\section{Power absorbed by a plasma column in a long solenoid: limits and scaling}

\subsection{Premises and the full formula}

A uniform plasma column of radius $R$ lies in a long solenoid. Fields are independent of the axial and azimuthal coordinates, vary as $e^{i\omega t}$, and are given by peak amplitudes. The axial magnetic field at the edge is $H_0$. Electrons of density $n$ and constant momentum-transfer frequency $\nu$ carry the conduction current, and their response is local, so that
\begin{equation}
\varepsilon_p = 1-\frac{\omega_p^2}{\omega(\omega-i\nu)},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m},\qquad k=\frac{\omega}{c}\sqrt{\varepsilon_p}.
\end{equation}
Maxwell's equations reduce to
\begin{equation}
-\frac{dH_z}{dr}=i\omega\varepsilon_0\varepsilon_pE_\theta,\qquad \frac1r\frac{d(rE_\theta)}{dr}=-i\omega\mu_0H_z .
\end{equation}
The solution regular on the axis is
\begin{equation}
H_z=H_0\frac{J_0(kr)}{J_0(kR)},\qquad E_\theta=\frac{kH_0}{i\omega\varepsilon_0\varepsilon_p}\frac{J_1(kr)}{J_0(kR)} .
\end{equation}
The mean outward energy flux is $\tfrac12\mathrm{Re}(E_\theta H_z^*)$. The absorbed power per length is the inward flux through the circumference $2\pi R$:
\begin{equation}
P'=-\pi R|H_0|^2\,\mathrm{Re}\!\left[\frac{k\,J_1(kR)}{i\omega\varepsilon_0\varepsilon_p J_0(kR)}\right].
\end{equation}

\subsection{Dimensional analysis}

The eight quantities $P',H_0,R,\omega,\mu_0,c,\omega_p,\nu$ involve four independent dimensions, which leaves four groups. Choose
\begin{equation}
p=\frac{P'}{\pi\omega\mu_0R^2|H_0|^2},\quad a=\frac{\omega R}{c},\quad b=\frac{\omega_pR}{c},\quad g=\frac{\nu}{\omega}.
\end{equation}
Since $1/(i\omega\varepsilon_0\varepsilon_p)=-i\omega\mu_0/k^2$, the full formula becomes, with $z=kR$,
\begin{equation}
p=-\mathrm{Im}\,G(z),\qquad G(z)=\frac{J_1(z)}{zJ_0(z)},\qquad z^2=a^2-\frac{b^2}{1-ig}.
\end{equation}
$G$ is even in $z$, so the choice of square root does not matter. Write $z^2=u-iv$ with
\begin{equation}
u=a^2-\frac{b^2}{1+g^2},\qquad v=\frac{b^2g}{1+g^2}.
\end{equation}

\subsection{Thin column: $|z|\ll1$}

Division of the power series of the Bessel functions gives
\begin{equation}
G=\frac12+\frac{z^2}{16}+\frac{z^4}{96}+\frac{11z^6}{6144}+O(z^8).
\end{equation}
The constant term is real and absorbs nothing. The imaginary parts of the next three terms give
\begin{equation}
p=\frac{v}{16}\left[1+\frac u3+\frac{11(3u^2-v^2)}{384}+\dots\right].
\end{equation}
The leading term is proportional to $g/(1+g^2)$. At fixed $\omega$ and $n$ it peaks at $\nu=\omega$, which separates a rise as $\nu$ from a fall as $1/\nu$. The relative corrections to these two power laws are $-g^2$ and $-1/g^2$.

For $g\to\infty$ at fixed $\sigma=ne^2/(m\nu)$ the conductivity is real. With $\delta=\sqrt{2/(\omega\mu_0\sigma)}$ one has $v=2R^2/\delta^2$, and for $a\to0$
\begin{equation}
P'=\frac{\pi\mu_0^2\omega^2\sigma R^4|H_0|^2}{16}\left[1-\frac{11R^4}{96\,\delta^4}+\dots\right].
\end{equation}
The first-order correction $u/3$ vanishes in this limit, so shielding enters at second order in $R^2/\delta^2$.

\subsection{Thick column: $|z|\gg1$}

Let $a^2\ll b^2/\sqrt{1+g^2}$ and drop $a$. Put $z=-iy$ with $y=b/\sqrt{1-ig}$. Then $G=I_1(y)/[yI_0(y)]$, and the argument of $y$ lies between $0$ and $\pi/4$. The large-argument series $I_1/I_0=1-1/(2y)+O(y^{-2})$ therefore applies and yields
\begin{equation}
p=\frac{S(g)}{b}-\frac{g}{2b^2}+\dots,\qquad S(g)=\sqrt{\frac{\sqrt{1+g^2}-1}{2}} .
\end{equation}
The second term is the effect of curvature. The collision factor has the limits
\begin{equation}
S\simeq\frac g2\left(1-\frac{g^2}{8}\right)\ (g\ll1),\qquad S\simeq\sqrt{\frac g2}\left(1-\frac1{2g}\right)\ (g\gg1),
\end{equation}
whose leading terms cross at $g=2$.

With $\lambda=c/\omega_p$, the four corners for $a\to0$ are as follows. The corrections in $R$ are those for $g\to\infty$ at fixed $\sigma$ and for $g\to0$.

\begin{center}
\begin{tabular}{llll}
Regime & $P'/(\pi|H_0|^2)$ & Correction factor & Scaling\\ \hline
thin, $\nu\gg\omega$ & $\mu_0^2\omega^2\sigma R^4/16$ & $1-11R^4/(96\delta^4)$ & $R^4n\,\omega^2\nu^{-1}$\\
thin, $\nu\ll\omega$ & $\mu_0\nu R^4/(16\lambda^2)$ & $1-R^2/(3\lambda^2)$ & $R^4n\,\omega^0\nu$\\
thick, $\nu\gg\omega$ & $R/(\sigma\delta)$ & $1-\delta/(2R)$ & $R\,n^{-1/2}\omega^{1/2}\nu^{1/2}$\\
thick, $\nu\ll\omega$ & $\mu_0\nu R\lambda/2$ & $1-\lambda/R$ & $R\,n^{-1/2}\omega^0\nu$
\end{tabular}
\end{center}

\subsection{Crossovers}

Equating the leading thin and thick forms at fixed $g$ gives
\begin{equation}
b_\times^3=\frac{16(1+g^2)S(g)}{g}.
\end{equation}
For $g\to0$ this is $b_\times=2$, or $R=2\lambda$. For $g\to\infty$ it is $R=4^{1/3}\delta$. Because $b^2\propto n$, the power at fixed $H_0$ rises with density on the thin side and falls on the thick side.

For $b\gg1$, increasing $\nu$ leads through three ranges: $P'\propto\nu$ up to $\nu=2\omega$, then $P'\propto\nu^{1/2}$, then $P'\propto\nu^{-1}$. The last crossover follows from $R=4^{1/3}\delta$:
\begin{equation}
\nu_\times=\frac{\omega b^2}{2^{7/3}} .
\end{equation}

\subsection{The size parameter $a$}

For a dilute plasma, $b\to0$ at fixed $g$, expansion of $G$ about $z=a$ gives, wherever $J_0(a)\ne0$,
\begin{equation}
p=\frac{v}{2a^2}\left[1+\tau^2-\frac{2\tau}{a}\right],\qquad \tau=\frac{J_1(a)}{J_0(a)} .
\end{equation}
For small $a$ this is $(v/16)(1+a^2/3+\dots)$, in agreement with the thin-column series. As $a$ grows the expression first diverges at the first zero of $J_0$, $a=$ 2.40, where the expansion in $b$ breaks down.

\subsection{Numbers for a model NF$_3$ cleaning source}

Take $R=$ 40 mm, a frequency of 13.56 MHz and $|H_0|=$ 300 A/m. The model assumes $\nu=$ 3 × 10⁹ s$^{-1}$ and the three electron densities in the table below. The results belong to this model. They give $a=$ 0.0114 and $g=$ 35.2, so the column is quasi-static and collisional. The power scale $\pi\omega\mu_0R^2|H_0|^2$ is 4.84 × 10⁴ W/m.

\begin{center}
\begin{tabular}{lllll}
$n$ (m$^{-3}$) & $|kR|$ & $P'$ (W/m) & thin, leading (W/m) & thick, leading (W/m)\\ \hline
10¹⁷ & 0.401 & 486 & 487 & 8.42 × 10⁴\\
10¹⁸ & 1.27 & 4470 & 4870 & 2.66 × 10⁴\\
10¹⁹ & 4.01 & 6930 & 4.87 × 10⁴ & 8420
\end{tabular}
\end{center}

At the lowest density the leading thin form exceeds the full result by 0.22 percent, and at the middle density by 8.9 percent. At the highest density the curvature term lowers the thick estimate to 6910 W/m.

The asymptotes cross at $n_\times=$ 3.10 × 10¹⁸ m$^{-3}$, between the middle and highest densities. At $n_\times$ the full formula gives 8690 W/m, more than at either of these two densities, so the absorbed power has a maximum between them.

Electron density $n$ is varied in the plot of $P'$ from the full formula and the two leading forms, with $R=$ 40 mm, a frequency of 13.56 MHz, $|H_0|=$ 300 A/m and $\nu=$ 3 × 10⁹ s$^{-1}$ held fixed. The full result follows the thin form at low density and approaches the thick form at high density. Near $n_\times$ it passes through a broad maximum that lies below the crossing of the two asymptotes.

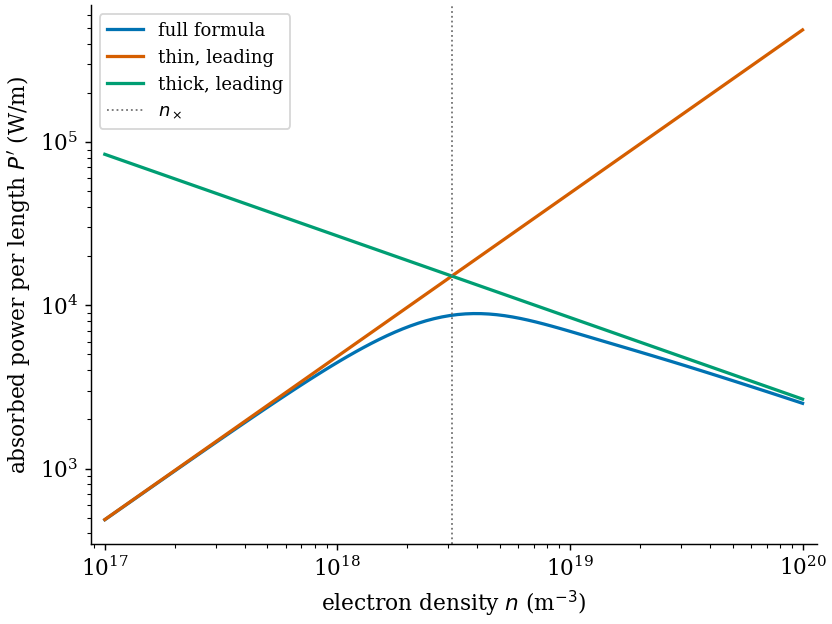

At the middle density $\delta=$ 44.6 mm, and the resistive crossover radius $4^{1/3}\delta$ is 70.8 mm. The corresponding collision frequency is $\nu_\times=$ 9.58 × 10⁸ s$^{-1}$. The assumed $\nu$ lies above it, on the side where further collisions reduce the absorbed power.